# Curve A and the ¹Δ gap of O₂

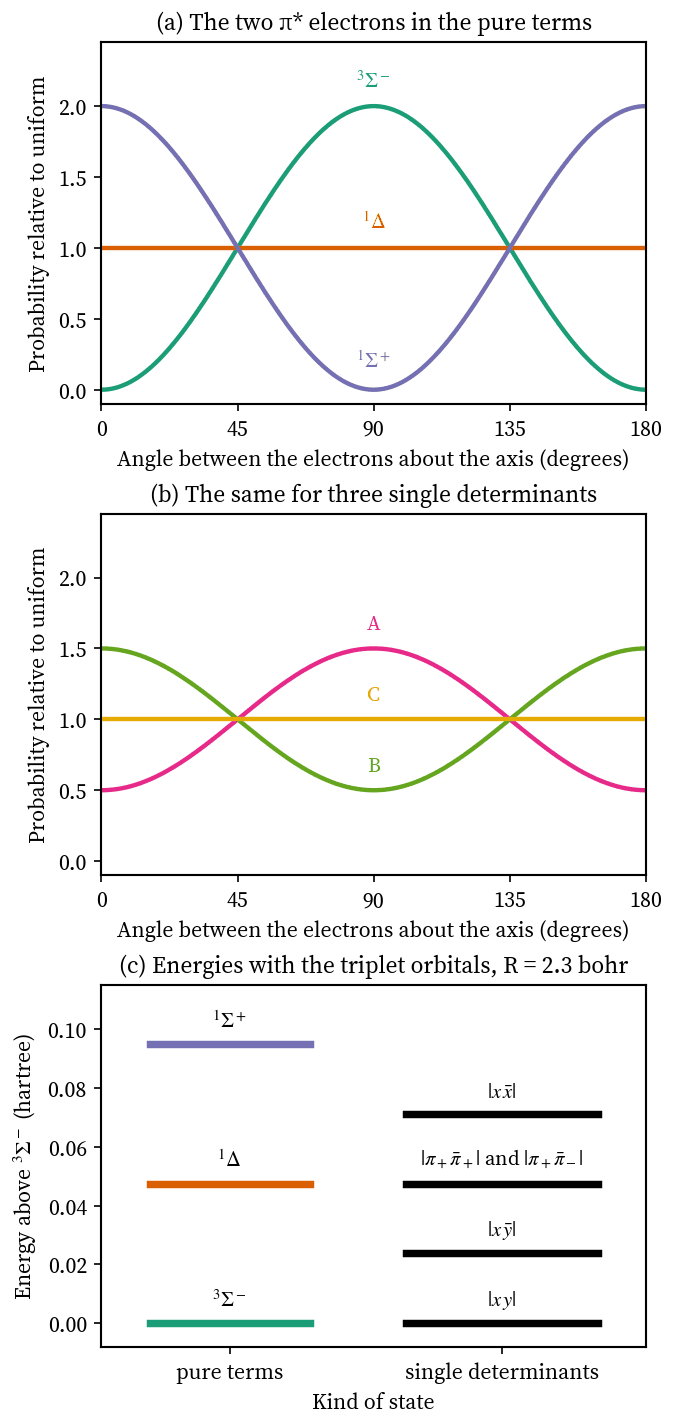

Hi Nokuthula,

Multiply your gap by 2. The state behind curve A is half triplet, and its energy above ³Σ⁻ has to be doubled to give the ¹Δ gap. Here is how to get that from the curve, so that you can do the same for any other determinant of the two π* electrons.

Go to the left edge of panel (b) and read where A starts. Call that height $P_0$: the probability of finding both electrons at the same angle about the molecular axis, relative to a uniform spread. It also fixes the energy:

$$E - E(^3\Sigma^-) = P_0\,\left[E(^1\Delta) - E(^3\Sigma^-)\right]$$

The reason is that all these states put two electrons into the same pair of π* orbitals. Once you average over turning the whole pair about the axis, they differ only in the size $a$ of one wave, $1 + a\cos 2\delta$, where $\delta$ is the angle between the electrons. The repulsion energy is then linear in $a$, and so in $P_0 = 1 + a$. Teal and orange in panel (a) set the two ends of the scale, $P_0 = 0$ and $P_0 = 1$. Purple is then a test: its starting height says how many ¹Δ gaps up ¹Σ⁺ should lie, and the left column of panel (c) agrees.

Now use it on A. Take the fraction $P_0$ of the height of the orange bar in (c) and look across to the black bars. You land on $|x\,\bar y|$, one electron in each real π* orbital with opposite spins, at about 0.024 hartree. The factor you need is $1/P_0$.

The triplet content takes one more step, because $P_0$ alone doesn't settle it. With weights $w$ that add up to 1,

$$P_0 = w(^1\Delta) + 2\,w(^1\Sigma^+)$$

For A this allows anything from 50 to 75% triplet. Symmetry removes the freedom. Reflecting $y \to -y$ changes the sign of $|x\,\bar y|$ but leaves ¹Σ⁺ unchanged, so $w(^1\Sigma^+) = 0$. What remains is $w(^1\Delta) = P_0$ and $w(^3\Sigma^-) = 1 - P_0$, which is the even split I gave at the top.

Curve C shows why that extra step matters. It is flat, like ¹Δ, and its energy matches ¹Δ too, yet the black bar at that height carries two determinants. With $\pi_\pm$ the complex orbitals that circulate in opposite senses about the axis, $|\pi_+\bar\pi_+|$ is pure ¹Δ. The other, $|\pi_+\bar\pi_-|$, is an equal mixture of ³Σ⁻ and ¹Σ⁺: average the teal and purple curves in (a) point by point and the wave cancels. Neither the curve nor the energy can tell the two apart. If you want a single determinant that needs no correction for ¹Δ, use $|\pi_+\bar\pi_+|$.

You can try the rule on B: its starting height should tell you which of the two remaining black bars it belongs to.

One caution before the number goes into your table. The bars are for a single configuration at a bond length of 2.3 bohr, with the triplet's restricted open-shell Hartree–Fock orbitals used for every state. Doubling removes the triplet from your ¹Δ energy; it doesn't add the missing correlation. Letting six electrons spread over the bonding and antibonding π orbitals already brings the ¹Δ gap down to about 0.028 hartree, and that value isn't converged either. So label the doubled gap as a single-configuration result, and don't set it against experiment.

Best wishes,
Tomasz